# Superheat threshold for bubble-driven spitting from a melt

I want the lowest temperature at which a vapour-filled pore at a crucible wall can push a bubble into the melt while the free surface evaporates into vacuum. The plan is to find the liquid pressure at the pore, then the capillary barrier at its mouth, then the vapour pressure needed to beat both.

## Premises and conventions

- The melt surface is flat, at uniform temperature $T_s$, and faces a vacuum with no background gas. Depth $d$ is measured downward from it.
- Evaporation is free-molecular: no emitted atom returns. Every atom that strikes the surface condenses, and emission depends on $T_s$ alone.
- The melt is incompressible, with density $\rho$, atomic mass $m$ and volume per atom $v_l=m/\rho$. It is at rest apart from the slow flow that feeds the surface.
- The pore has a circular mouth of radius $a$ and contains vapour of the melt without any other gas. I take the liquid pressure as uniform over the mouth.
- The contact line stays pinned at the mouth until the meniscus is at least a hemisphere. This requires a receding contact angle, measured through the liquid, of at most a right angle.
- Liquid and vapour at the pore share the temperature $T_b$ and are in phase equilibrium. The vapour is ideal, and its volume per atom exceeds $v_l$.
- Growth is quasi-static, so inertia carries the meniscus over no barrier. The surface tension $\gamma$ is constant.

I write $p_v(T)$ for the equilibrium vapour pressure over a flat interface and $k$ for the Boltzmann constant.

## Step 1: recoil pressure at the surface

First I picture the surface in equilibrium with its vapour, of density $n=p_v(T_s)/(kT_s)$. All arriving atoms condense, so all departing atoms have been evaporated. In equilibrium the departing atoms form the outgoing half of a Maxwell distribution. Emission depends on $T_s$ alone, so this half remains when the incoming atoms are removed.

With $v_z$ pointing out of the melt, integration over the two tangential velocities leaves

$$f(v_z)=n\sqrt{\frac{m}{2\pi kT_s}}\;e^{-mv_z^2/(2kT_s)},\qquad v_z>0 .$$

The outgoing flux of normal momentum is

$$\int_0^\infty m v_z^2 f\,dv_z=\frac{nkT_s}{2}=\frac{p_v(T_s)}{2}. \tag{1}$$

The mass flux is

$$j=\int_0^\infty m v_z f\,dv_z=p_v(T_s)\sqrt{\frac{m}{2\pi kT_s}} .$$

In the frame of the surface, liquid arrives at speed $j/\rho$ and carries the momentum flux $j^2/\rho$. Momentum balance across a thin slab containing the surface gives

$$p_l(0)+\frac{j^2}{\rho}=\frac{p_v(T_s)}{2},\qquad \frac{j^2/\rho}{p_v(T_s)/2}=\frac{m\,p_v(T_s)}{\pi\rho kT_s}. \tag{2}$$

I drop $j^2/\rho$ and evaluate the ratio in (2) for the illustration below. Hydrostatic balance then gives, at the pore,

$$p_l=\frac{p_v(T_s)}{2}+\rho g d . \tag{3}$$

## Step 2: capillary barrier at the pore mouth

Let the meniscus be a spherical cap of height $h$ above the mouth. Its sphere has radius $(a^2+h^2)/(2h)$, so the cap has area and volume

$$A=\pi(a^2+h^2),\qquad V=\frac{\pi h(3a^2+h^2)}{6}.$$

The contact line is pinned, so the areas of solid in contact with liquid and vapour do not change. For vapour pressure $p_b$, a small advance of the meniscus yields the net work

$$\delta W=(p_b-p_l)\,dV-\gamma\,dA .$$

Quasi-static growth needs $\delta W>0$, hence $p_b-p_l>\gamma\,dA/dV$. The derivatives are $dA/dh=2\pi h$ and $dV/dh=\pi(a^2+h^2)/2$, so

$$\gamma\frac{dA}{dV}=\frac{4\gamma h}{a^2+h^2},\qquad
\frac{d}{dh}\left(\frac{4\gamma h}{a^2+h^2}\right)=\frac{4\gamma(a^2-h^2)}{(a^2+h^2)^2}. \tag{4}$$

The capillary term rises until $h=a$ and falls afterwards. Its maximum, at the hemisphere, is $2\gamma/a$. A meniscus that starts with $h<a$ can therefore pass the hemisphere only if

$$p_b>P,\qquad P\equiv\frac{p_v(T_s)}{2}+\rho g d+\frac{2\gamma}{a}. \tag{5}$$

A detached spherical cavity of radius $a$ has $dA/dV=8\pi a/(4\pi a^2)=2/a$, so (5) is also its condition for growth.

## Step 3: from cavity pressure to vapour pressure

The liquid beside the cavity is at pressure $p_l$, not at $p_v(T_b)$, so I must not set $p_b=p_v(T_b)$ without checking. Equality of chemical potentials, measured from their common value at $p_v(T_b)$, reads

$$kT_b\ln\frac{p_b}{p_v(T_b)}=v_l\,[\,p_l-p_v(T_b)\,]. \tag{6}$$

Now suppose that (5) holds, so that $p_b>p_l$. Could $p_l\ge p_v(T_b)$? Then (6) would give $p_b\ge p_v(T_b)$. Using $\ln x\ge 1-1/x$ and the vapour volume per atom $v_g=kT_b/p_b>v_l$, I would get

$$v_l[p_l-p_v(T_b)]\ge v_g[p_b-p_v(T_b)]\ge v_l[p_b-p_v(T_b)],$$

hence $p_l\ge p_b$, a contradiction. So $p_l<p_v(T_b)$, and (6) gives $p_b<p_v(T_b)$. Combined with (5), growth requires

$$\boxed{\,p_v(T_b)>\frac{p_v(T_s)}{2}+\rho g d+\frac{2\gamma}{a}\,} \tag{7}$$

This condition is necessary. The condition that also guarantees passage over the barrier is $p_b>P$ with $p_b$ from (6):

$$p_v(T_b)\exp\left\{-\frac{v_l[p_v(T_b)-p_l]}{kT_b}\right\}>P . \tag{8}$$

At $p_v(T_b)=P$ the exponent has magnitude

$$\varepsilon=\frac{2\gamma v_l}{a\,kT_b},$$

because $P-p_l=2\gamma/a$. This measures the difference between (7) and (8).

## Step 4: the threshold as a temperature

I take a latent heat $L$ per atom that is independent of temperature, and neglect $v_l$ against $v_g$ in the Clapeyron equation. With $v_g=kT/p_v$,

$$\frac{dp_v}{dT}=\frac{L\,p_v}{kT^2}
\quad\Rightarrow\quad
p_v(T)=p_v(T_s)\exp\left[\frac{L}{k}\left(\frac1{T_s}-\frac1T\right)\right]. \tag{9}$$

Setting $p_v(T^*)=P$ and taking the logarithm gives

$$\frac{1}{T^*}=\frac1{T_s}-\frac{k}{L}\ln r,\qquad
r=\frac{P}{p_v(T_s)}=\frac12+\frac{\rho g d+2\gamma/a}{p_v(T_s)},$$

$$T^*=\frac{T_s}{1-(kT_s/L)\ln r},\qquad \frac{kT_s}{L}\ln r<1. \tag{10}$$

Since $p_v$ increases with $T$, condition (7) is the same as $T_b>T^*$. The required superheat relative to the surface is $\Delta T^*=T^*-T_s$. It is positive when $r>1$, that is, when

$$\rho g d+\frac{2\gamma}{a}>\frac{p_v(T_s)}{2}.$$

The half on the right is what remains of $p_v(T_s)$ after the recoil pressure has been subtracted.

## Illustration: a pore under a model copper melt

I consider a crucible heated through its wall, with surface temperature $T_s=$ 1850 K, a pore at depth $d=$ 20 mm and mouth radius $a=$ 0.1 mm. The atomic mass is 63.546 amu and $g=$ 9.81 m/s². The melt is a model with these assumed parameters:

- vapour pressure $p_v(T_s)=$ 100 Pa
- latent heat $L=$ 3.1 eV per atom
- density $\rho=$ 8000 kg/m³
- surface tension $\gamma=$ 1.2 N/m

The three terms in (7) are:

| Term | Pressure (Pa) |
|---|---|
| Recoil, $p_v(T_s)/2$ | 50 |
| Hydrostatic, $\rho g d$ | 1570 |
| Capillary, $2\gamma/a$ | 24000 |
| Sum, $P$ | 2.56 × 10⁴ |

The capillary term is the largest. The sum corresponds to $r=$ 256, and (10) gives

$$T^*=2588\ \text{K},\qquad \Delta T^*=738\ \text{K}.$$

Two checks on the approximations: the ratio dropped in (2) is 1.6 × 10⁻⁸, and $\varepsilon=$ 8.9 × 10⁻⁶. Solving (8) as an equality, with (9) for $p_v$, gives a threshold of 2588 K.

In this model, vapour alone cannot drive a bubble out of the pore unless the melt there is hotter than the surface by at least $\Delta T^*=$ 738 K.

Against the superheat that recoil and hydrostatic pressure alone would require, I plot the full $\Delta T^*$ from (10) over the mouth radius $a$, with $T_s=$ 1850 K, $d=$ 20 mm and the melt parameters held fixed. The full threshold falls as the mouth widens, but over the whole range shown it stays above the 309 K that remain without the capillary term.

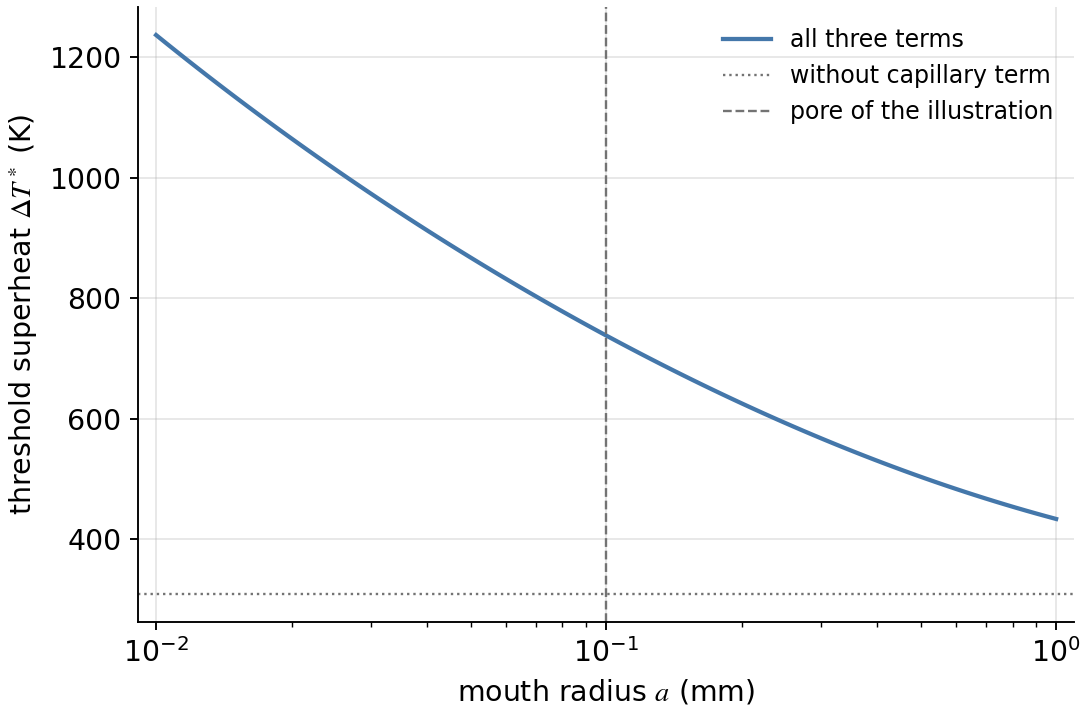

